# Time-step error in a model of alumina film roughness

The model film roughens by random deposition and smooths linearly, on a grid of 64 × 64 cells, each 1 nm wide. Each surface wave (mode) decays at a rate $g$, with long waves at the left and short waves at the right. Black is the stationary variance $S$ in continuous time on this grid. The coloured curves show what explicit Euler stepping with time step $dt$ adds to it.

**Left edge, black to magenta.** Count the decades between the curves. Even with four-cycle steps, the error in the longest waves is negligible.

**Magenta, flat stretch.** The relative error is about $g\,dt/2$ here, while $S$ falls as $1/g$. Their product does not depend on $g$, so every long wave receives the same added variance.

**Near $g = 0.005$, black to magenta.** The gap has shrunk to two decades, a 1 % error. From here, each tenfold rise in $g$ costs at least another decade of gap.

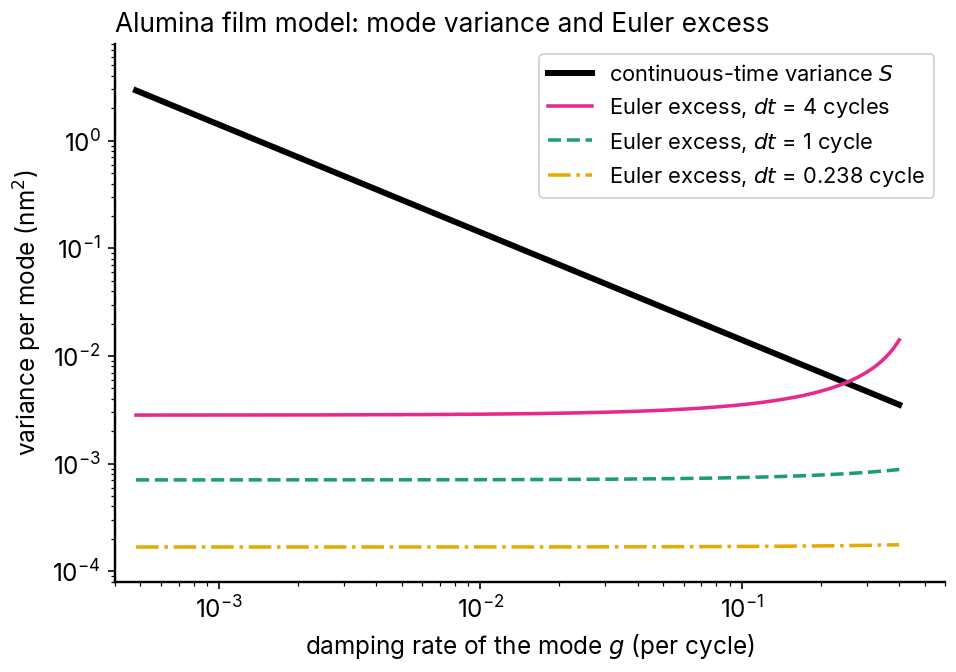

**Where magenta meets black.** The added variance equals $S$, so Euler doubles the true value. Multiply $g$ at this point by $dt = 4$ cycles. Within reading accuracy, the product makes the Euler memory factor $1 - g\,dt$ vanish: each step erases the old height and leaves only the newest random kick.

**Right end, magenta.** The excess is about 0.014 nm² against a true 0.0035 nm², so the total is five times too large. The run is nevertheless stable, since the limit is $dt = 5$ cycles. These short waves carry little of the height variance: summed over all modes, the rms roughness is only 13 % too large, but the rms slope is 39 % too large.

**Right end, teal and yellow.** Compare each with black. One-cycle steps still add a quarter to the fastest mode; steps of 0.238 cycle add about a twentieth. For the shortest waves, then, an accurate step lies far below the stability limit.